\section{The fluctuation block of the exchange--correlation kernel: a wrong thermal factor and its repair}

The relation $f^K=2i\tanh(\beta\hbar\omega/2)\,\mathrm{Im}\,f^R$ between the fluctuation block $f^K$ and the retarded block $f^R$ of the exchange--correlation (xc) kernel is \emph{wrong}. The attempt below reaches it by combining a correct inversion of the contour response matrix with one false line about thermal equilibrium. Every quantity that inherits the false line carries a tilde.

\subsection{Contour response and the triangular kernel}

Electrons of mass $m$ and uniform density $n_0$ move in a volume $V$ over a neutralising background of relative permittivity $\varepsilon$. They interact through $w(q)=e^2/(\varepsilon_0\varepsilon q^2)$. In the remote past they are in the grand-canonical state $\hat\rho$ with chemical potential $\mu$ and $\beta=1/k_BT$. The Kohn--Sham system, marked by the subscript $s$, consists of noninteracting electrons with the same density and temperature. Both states are taken to be homogeneous and isotropic. We write $1=(\mathbf r_1,t_1)$ and transform functions of $1-2$ with the factor $e^{-i\mathbf q\cdot\mathbf r+i\omega t}$. We consider $q\neq0$ and frequencies at which the retarded responses of both systems are nonzero.

Let potential energies $v_+$ and $v_-$ act on the forward and backward branches of the time contour, with evolution operators $\hat U_+$ and $\hat U_-$. The generating functional and the branch densities $n_\pm$ are defined by
\begin{equation}
W=i\hbar\ln\mathrm{Tr}\bigl(\hat\rho\,\hat U_-^\dagger\hat U_+\bigr),\qquad
\delta W=\int d1\,(n_+\delta v_+-n_-\delta v_-).
\end{equation}
For $v_+=v_-$ both $n_\pm$ equal the physical density. With $\Delta\hat n=\hat n-n_0$, introduce the equilibrium correlators
\begin{equation}
S^>(1,2)=\langle\Delta\hat n(1)\Delta\hat n(2)\rangle,\qquad
S^<(1,2)=\langle\Delta\hat n(2)\Delta\hat n(1)\rangle,
\end{equation}
and their symmetrised form $C=\frac12(S^>+S^<)=\frac12\langle\{\Delta\hat n,\Delta\hat n\}\rangle$. Expanding the evolution operators to first order gives, with $\theta=\theta(t_1-t_2)$ and integration over the second argument implied,
\begin{equation}
\begin{pmatrix}\delta n_+\\ \delta n_-\end{pmatrix}
=-\frac{i}{\hbar}
\begin{pmatrix}\theta S^>+(1-\theta)S^< & -S^<\\ S^> & -\theta S^<-(1-\theta)S^>\end{pmatrix}
\begin{pmatrix}\delta v_+\\ \delta v_-\end{pmatrix}.
\end{equation}
We pass to half sums and half differences, $v_c=(v_++v_-)/2$ and $v_d=(v_+-v_-)/2$, and likewise for the densities. The response matrix becomes triangular:
\begin{equation}
\begin{pmatrix}\delta n_c\\ \delta n_d\end{pmatrix}
=\check\chi\begin{pmatrix}\delta v_c\\ \delta v_d\end{pmatrix},\qquad
\check\chi=\begin{pmatrix}\chi^R&\chi^K\\0&\chi^A\end{pmatrix}.
\end{equation}
Here $\chi^R=-(i/\hbar)\theta\,(S^>-S^<)$ is the retarded response, $\chi^A(1,2)=\chi^R(2,1)$ is the advanced one, and $\chi^K=-(2i/\hbar)C$. Since $\chi^R(1,2)$ is real, $\chi^A(q,\omega)=\chi^R(q,\omega)^*$, and in Fourier space
\begin{equation}
S^>-S^<=-2\hbar\,\mathrm{Im}\,\chi^R,\qquad S^>+S^<=2C=i\hbar\chi^K .
\label{eq:sumdiff}
\end{equation}

The action is the Legendre transform $\mathcal A=W-\int d1\,(n_+v_+-n_-v_-)$. Its xc part is $\mathcal A_{xc}=\mathcal A-\mathcal A_s-\mathcal A_H$, where $\mathcal A_H$ is the time-integrated Hartree energy of the forward branch minus that of the backward branch. With $v_{xc}=v_s-v-v_H$ on each branch,
\begin{equation}
\delta\mathcal A_{xc}=2\int d1\,(v_{xc,d}\,\delta n_c+v_{xc,c}\,\delta n_d).
\label{eq:dA}
\end{equation}
The Hartree potential is instantaneous and does not connect the branches. Differentiating $(v_{xc,c},v_{xc,d})$ with respect to $(n_c,n_d)$ therefore gives the kernel $\check f=\check\chi_s^{-1}-\check\chi^{-1}-w\check1$. The inverse of the triangular matrix is
\begin{equation}
\check\chi^{-1}=\begin{pmatrix}1/\chi^R&-\chi^K/|\chi^R|^2\\0&1/\chi^A\end{pmatrix},
\end{equation}
so $\check f$ is triangular too, with the blocks
\begin{equation}
f^R=\frac1{\chi_s^R}-\frac1{\chi^R}-w,\qquad f^A=(f^R)^*,
\label{eq:fR}
\end{equation}
\begin{equation}
f^K=\frac{\chi^K}{|\chi^R|^2}-\frac{\chi_s^K}{|\chi_s^R|^2}.
\label{eq:fK}
\end{equation}
By Eq.~\eqref{eq:dA}, the matrix of second derivatives of the action, in the order $(c,d)$, is
\begin{equation}
\frac{\delta^2\mathcal A_{xc}}{\delta n_a(1)\,\delta n_b(2)}
=2\begin{pmatrix}0&f^A(1,2)\\f^R(1,2)&f^K(1,2)\end{pmatrix}_{ab}.
\end{equation}
The zero block reflects unitarity: for equal branches $W$ and $\mathcal A_{xc}$ vanish. The symmetry of second derivatives requires $f^A(1,2)=f^R(2,1)$ and a symmetric $f^K$. It does not require $f^R$ itself to be symmetric, so a retarded kernel is compatible with an action principle.

Define the xc noise spectrum $N_{xc}=(i\hbar/2)f^K$. Equation~\eqref{eq:fK} then reads
\begin{equation}
C=|\chi^R|^2\left(\frac{C_s}{|\chi_s^R|^2}+N_{xc}\right).
\label{eq:noise}
\end{equation}
Thus $N_{xc}$ is the xc contribution to the spectrum of a fluctuating potential that produces the density fluctuations through $\chi^R$. The thermal form of $\hat\rho$ has not yet entered the algebra.

\subsection{The wrong attempt}

To express $f^K$ through $f^R$, one needs $\chi^K$ in terms of $\chi^R$. A free electron level of energy $\epsilon$, with annihilation operator $\hat c$, has the occupation $p=1/(e^{\beta(\epsilon-\mu)}+1)$. The ratio of the Keldysh part of its Green function to the spectral part is
\begin{equation}
\frac{G^K}{G^R-G^A}=\frac{\langle[\hat c,\hat c^\dagger]\rangle}{\langle\{\hat c,\hat c^\dagger\}\rangle}
=1-2p=\tanh\frac{\beta(\epsilon-\mu)}2 .
\label{eq:G}
\end{equation}
The attempt argues that the density is built from electron operators and must carry the same factor, with the transferred energy $\hbar\omega$ in place of $\epsilon-\mu$. With the abbreviation $x=\beta\hbar\omega/2$, it writes for both systems
\begin{equation}
\tilde\chi^K=\tanh x\,(\chi^R-\chi^A)=2i\tanh x\;\mathrm{Im}\,\chi^R\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
By Eq.~\eqref{eq:sumdiff} this amounts to $\tilde C=-\hbar\tanh x\;\mathrm{Im}\,\chi^R$.

The identity $\mathrm{Im}\,\chi/|\chi|^2=-\mathrm{Im}(1/\chi)$ and the reality of $w$ turn Eq.~\eqref{eq:fR} into
\begin{equation}
\mathrm{Im}\,f^R=\frac{\mathrm{Im}\,\chi^R}{|\chi^R|^2}-\frac{\mathrm{Im}\,\chi_s^R}{|\chi_s^R|^2}.
\label{eq:Imf}
\end{equation}
Inserting Eq.~\eqref{eq:slip} into Eq.~\eqref{eq:fK} and comparing with Eq.~\eqref{eq:Imf} yields
\begin{equation}
\tilde f^K=2i\tanh x\;\mathrm{Im}\,f^R,\qquad
\tilde N_{xc}=-\hbar\tanh x\;\mathrm{Im}\,f^R\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

This result passes three checks. The kernel obeys a relation of the same form as the response, but Eqs.~\eqref{eq:fK} and \eqref{eq:Imf} hand on any factor that the two systems share. The spectrum $\tilde N_{xc}$ is even in $\omega$, as the symmetry of $f^K$ demands, but any odd factor achieves that. Finally, the factor tends to $\mathrm{sgn}\,\omega$ as $T\to0$, as it must for a ground state that can absorb energy but cannot emit it. The function $\coth x$ has the same limit, so none of these checks distinguishes the two.

\subsection{The symptom}

\paragraph{A negative spectrum.}
Let $|a\rangle$ be the many-body eigenstates, with energies $E_a$ and statistical weights $P_a$, and let $\hat n_{\mathbf q}=\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}\hat n(\mathbf r)$. Inserting a complete set of states gives
\begin{equation}
\begin{pmatrix}S^>\\S^<\end{pmatrix}
=\frac{2\pi\hbar}{V}\sum_{a,b}\begin{pmatrix}P_a\\P_b\end{pmatrix}
\bigl|\langle b|\hat n_{\mathbf q}^\dagger|a\rangle\bigr|^2\,\delta(\hbar\omega-E_b+E_a).
\label{eq:Lehmann}
\end{equation}
Both spectra are sums of nonnegative terms. By Fermi's golden rule they are proportional to the rates at which the system absorbs and emits the energy $\hbar\omega$ when coupled to a weak probe. Solving Eq.~\eqref{eq:sumdiff} for them with the attempted $\tilde C$ gives instead
\begin{equation}
\tilde S^>=-\hbar(\tanh x+1)\,\mathrm{Im}\,\chi^R,\qquad
\tilde S^<=-\hbar(\tanh x-1)\,\mathrm{Im}\,\chi^R .
\label{eq:negative}
\end{equation}
At $T>0$ we have $|\tanh x|<1$, so these two expressions have opposite signs wherever $\mathrm{Im}\,\chi^R\neq0$. For $\omega>0$, Eq.~\eqref{eq:Lehmann} has $P_a>P_b$ and hence $\mathrm{Im}\,\chi^R\le0$. The attempt therefore predicts a negative emission rate. Nonnegative spectra require $C\ge\hbar|\mathrm{Im}\,\chi^R|$, which excludes every thermal factor of modulus below one.

\paragraph{No classical fluctuations.}
The static structure factor is
\begin{equation}
S(q)=\frac{\langle\hat n_{\mathbf q}\hat n_{\mathbf q}^\dagger\rangle}{n_0V}
=\frac1{\pi n_0}\int_0^\infty d\omega\,C(q,\omega).
\label{eq:S}
\end{equation}
The $f$-sum rule, valid for a parabolic band and a velocity-independent interaction, and the Kramers--Kronig relation at zero frequency state that
\begin{equation}
-\frac2\pi\int_0^\infty d\omega\,\omega\,\mathrm{Im}\,\chi^R=\frac{n_0q^2}m,\qquad
-\frac2\pi\int_0^\infty\frac{d\omega}{\omega}\,\mathrm{Im}\,\chi^R=|\chi^R(q,0)| .
\label{eq:rules}
\end{equation}
Because $\tanh x\le x$ for $x\ge0$, the first rule puts a ceiling on the attempted structure factor:
\begin{equation}
\tilde S(q)\le\frac{\hbar^2q^2}{4mk_BT}.
\label{eq:ceiling}
\end{equation}
The ceiling falls on heating and vanishes as $\hbar\to0$. In classical statistical mechanics, however, a weak static potential multiplies the Boltzmann weight by $1-\beta\int d^3r\,v\,\Delta n$, which gives
\begin{equation}
S_{\rm cl}(q)=\frac{k_BT}{n_0}\,|\chi^R(q,0)| .
\label{eq:classical}
\end{equation}
For a classical ideal gas $\chi^R(q,0)=-\beta n_0$ and $S_{\rm cl}=1$. The attempt assigns that gas no density fluctuations at all.

\subsection{The faulty line}

The fault is Eq.~\eqref{eq:slip}. Dividing the two members of Eq.~\eqref{eq:negative} exposes what it assumes:
\begin{equation}
\tilde S^<=-e^{-\beta\hbar\omega}\,\tilde S^>\qquad\text{(wrong)}.
\end{equation}
This is the Kubo--Martin--Schwinger condition with the antiperiodic sign. That sign belongs to the one-electron Green function, whose contour ordering includes a minus sign for the exchange of two fermion operators. The density $\hat n=\hat\psi^\dagger\hat\psi$ contains two fermion operators. Reordering two densities involves four such exchanges and gives a plus sign, so their correlator is bosonic.

The same difference shows in the brackets. In Eq.~\eqref{eq:G} the Keldysh part is a commutator and the spectral part an anticommutator. In Eq.~\eqref{eq:sumdiff} the Keldysh part is an anticommutator and the spectral part a commutator. The attempt carried over a ratio whose numerator and denominator had changed places.

\subsection{The mended derivation}

The operator $\hat n_{\mathbf q}^\dagger$ conserves particle number. The states $a$ and $b$ in Eq.~\eqref{eq:Lehmann} thus contain equally many electrons, and $\mu$ cancels from the ratio of their weights. The delta function then fixes $P_b/P_a=e^{-\beta(E_b-E_a)}=e^{-\beta\hbar\omega}$ in every term, which gives detailed balance:
\begin{equation}
S^<=e^{-\beta\hbar\omega}S^>,\qquad
\frac{S^>+S^<}{S^>-S^<}=\frac{1+e^{-2x}}{1-e^{-2x}}=\coth x .
\end{equation}
With Eq.~\eqref{eq:sumdiff} this is the fluctuation--dissipation theorem for $\omega\neq0$,
\begin{equation}
C=-\hbar\coth\frac{\beta\hbar\omega}2\;\mathrm{Im}\,\chi^R,\qquad
\chi^K=2i\coth\frac{\beta\hbar\omega}2\;\mathrm{Im}\,\chi^R .
\label{eq:FDT}
\end{equation}

The argument made no use of the interaction, so it holds for the Kohn--Sham system as well. There one can follow how the Fermi factors combine. A transition from a level $\epsilon$ with occupation $p$ to a level $\epsilon'=\epsilon+\hbar\omega$ with occupation $p'$ enters $S_s^>$ with the weight $p(1-p')$ and $S_s^<$ with the weight $p'(1-p)$. Put $\tau=1-2p$ and $\tau'=1-2p'$, which are the hyperbolic tangents of Eq.~\eqref{eq:G}. The subtraction theorem for $\tanh$ gives
\begin{equation}
\frac{p(1-p')+p'(1-p)}{p(1-p')-p'(1-p)}=\frac{1-\tau\tau'}{\tau'-\tau}
=\coth\frac{\beta(\epsilon'-\epsilon)}2 .
\end{equation}
The two fermionic factors of an electron--hole pair make one bosonic factor, at any degree of degeneracy. The Fermi statistics remain inside $\mathrm{Im}\,\chi_s^R$, through the difference $p-p'$.

The two systems have the same temperature, so $\coth x$ factors out of Eq.~\eqref{eq:fK}. Equation~\eqref{eq:Imf} then gives the correct relation,
\begin{equation}
\boxed{\,f^K=2i\coth\frac{\beta\hbar\omega}2\;\mathrm{Im}\,f^R,\qquad
N_{xc}=-\hbar\coth\frac{\beta\hbar\omega}2\;\mathrm{Im}\,f^R\,}
\label{eq:right}
\end{equation}
The zero block and Eq.~\eqref{eq:fR} stand unchanged, because they were obtained before the faulty line.

Both symptoms disappear. For $\omega>0$ we have $\coth x=1+2n_B$ with $n_B=1/(e^{\beta\hbar\omega}-1)$, so $S^<=-2\hbar n_B\,\mathrm{Im}\,\chi^R$ is nonnegative. Further, the expansion $\coth x=1/x+\sum_{k\ge1}2x/(x^2+k^2\pi^2)$ shows that $1/x\le\coth x\le1/x+x/3$ for $x>0$. Inserting these bounds into Eq.~\eqref{eq:S} and using both rules \eqref{eq:rules} gives
\begin{equation}
S_{\rm cl}(q)\le S(q)\le S_{\rm cl}(q)+\frac{\hbar^2q^2}{12mk_BT},
\label{eq:bounds}
\end{equation}
where $S_{\rm cl}$ is Eq.~\eqref{eq:classical} evaluated with the static response of the quantum system. As $\hbar\to0$ the two bounds close on the classical relation.

\subsection{Size of the error in a doped silicon plasma}

Wherever $\mathrm{Im}\,f^R\neq0$, Eqs.~\eqref{eq:wrong} and \eqref{eq:right} give
\begin{equation}
\frac{\tilde N_{xc}}{N_{xc}}=\tanh^2\frac{\beta\hbar\omega}2,\qquad
N_{xc}-\tilde N_{xc}=-\frac{2\hbar\,\mathrm{Im}\,f^R}{\sinh\beta\hbar\omega}.
\label{eq:ratio}
\end{equation}
The ratio is independent of the kernel, and $\tilde C/C$ has the same value.

Take n-type silicon at $T=300$~K, where $k_BT=25.9$~meV, with $n_0=10^{18}\ \mathrm{cm^{-3}}$ conduction electrons. The background has the compiled static dielectric constant $\varepsilon=11.7$ (Ioffe Institute). We model the carriers by one parabolic band with an assumed mass $m=0.3\,m_e$ and smear the donors into the uniform background. The numbers that follow are those of this model. The plasma frequency $\omega_p=(n_0e^2/\varepsilon_0\varepsilon m)^{1/2}$ corresponds to $\hbar\omega_p=19.8$~meV, so that $x_p=\beta\hbar\omega_p/2=0.383$.

At this frequency the correct factor is $\coth x_p=2.74$, whereas the attempt uses $\tanh x_p=0.366$. The fluctuation block comes out too small by a factor of $7.48$. The plasmon occupation is $n_B=0.868$, and the attempt replaces it by the impossible value $(\tanh x_p-1)/2=-0.317$.

For absolute values we need a kernel. We define the model by the leading small-$q$ term of the free response at nonzero frequency and by a viscous kernel,
\begin{equation}
\chi_s^R=\frac{n_0q^2}{m\omega^2},\qquad f^R=-i\omega\,\frac{m\nu}{n_0},
\end{equation}
with an assumed kinematic viscosity $\nu=1\ \mathrm{cm^2/s}$. Equation~\eqref{eq:fR} then gives a damped plasmon,
\begin{equation}
\chi^R=\frac{n_0q^2/m}{\omega^2-\omega_p^2+i\gamma\omega},\qquad\gamma=\nu q^2 ,
\label{eq:model}
\end{equation}
which satisfies both rules \eqref{eq:rules} with $|\chi^R(q,0)|=1/w$. Since $1/\chi_s^R$ is real, the Kohn--Sham term in Eq.~\eqref{eq:noise} vanishes and $C=|\chi^R|^2N_{xc}$. The density fluctuations of the model are driven entirely by the fluctuation block, whose correct and attempted spectra are
\begin{equation}
N_{xc}=N_0\,x\coth x,\qquad\tilde N_{xc}=N_0\,x\tanh x,\qquad N_0=\frac{2k_BT\,m\nu}{n_0}.
\end{equation}
As $\omega\to0$ the correct spectrum tends to the white level $N_0=8820\ \mathrm{meV^2\,nm^3\,ps}$, while the attempted one vanishes as $\omega^2$. At the plasma frequency $N_{xc}=1.05\,N_0$ and $\tilde N_{xc}=0.140\,N_0$.

The error carries over to the equal-time fluctuations. For $\gamma\to0$ and $\omega>0$, the spectrum $-\mathrm{Im}\,\chi^R$ becomes $(\pi n_0q^2/2m\omega_p)\,\delta(\omega-\omega_p)$, and Eq.~\eqref{eq:S} gives
\begin{equation}
S=S_{\rm cl}\,x_p\coth x_p,\qquad\tilde S=S_{\rm cl}\,x_p\tanh x_p,\qquad
S_{\rm cl}=\frac{k_BT\,q^2}{m\omega_p^2}.
\end{equation}
At $q=0.02\ \mathrm{nm^{-1}}$ the damping is $\gamma/\omega_p=0.00133$. Numerical integration of Eq.~\eqref{eq:S} with the response \eqref{eq:model} yields $S=0.007010$, between the bounds $0.006686$ and $0.007014$ of Eq.~\eqref{eq:bounds}. The attempt yields $\tilde S=9.37 \times 10^{-4}$, under its ceiling \eqref{eq:ceiling} of $9.83 \times 10^{-4}$ and below the lower bound that the true structure factor must obey. It misses $86.6$ per cent of the mean-square density fluctuation.

Since $x_p\propto\sqrt{n_0}$, the error at the plasma frequency grows as the doping is lowered. At the same temperature, Eq.~\eqref{eq:ratio} gives:
\begin{center}
\begin{tabular}{ccccc}
\hline
$n_0$ ($\mathrm{cm^{-3}}$) & $\hbar\omega_p$ (meV) & $x_p$ & $\tilde N_{xc}/N_{xc}$ & $N_{xc}/\tilde N_{xc}$\\
\hline
$10^{17}$ & $6.27$ & $0.121$ & $0.0146$ & $68.7$\\
$10^{18}$ & $19.8$ & $0.383$ & $0.134$ & $7.48$\\
$10^{19}$ & $62.7$ & $1.21$ & $0.701$ & $1.43$\\
\hline
\end{tabular}
\end{center}
The relative deficit $1-\tanh^2x$ is smaller than a tolerance $\delta$ when $\hbar\omega>2k_BT\,\mathrm{artanh}\sqrt{1-\delta}$. For a tolerance of $10$ per cent this requires $\hbar\omega>94.0$~meV. The plasmon of the model reaches that energy at $n_0=2.25 \times 10^{19}\ \mathrm{cm^{-3}}$, so the wrong fluctuation block misses the tolerance at all three densities of the table.

The correct and attempted spectra of the viscous kernel approach the zero-point line $N_0x$ from opposite sides at high frequency, but part at low frequency, where $N_{xc}$ levels off at $N_0$ and $\tilde N_{xc}$ falls to zero. The figure shows both in units of $N_0$ against $\hbar\omega$ at $T=300$~K. The vertical lines mark the plasmon energy of 19.8~meV at $n_0=10^{18}\ \mathrm{cm^{-3}}$ and the energy of 94.0~meV above which the deficit is less than 10 per cent.

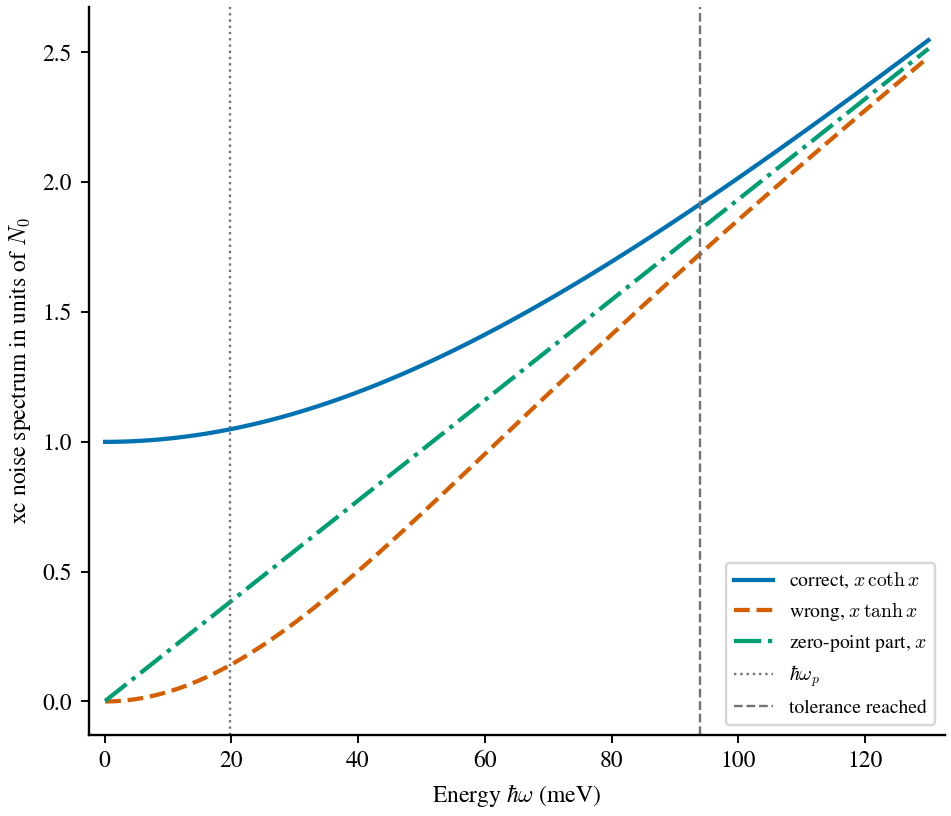

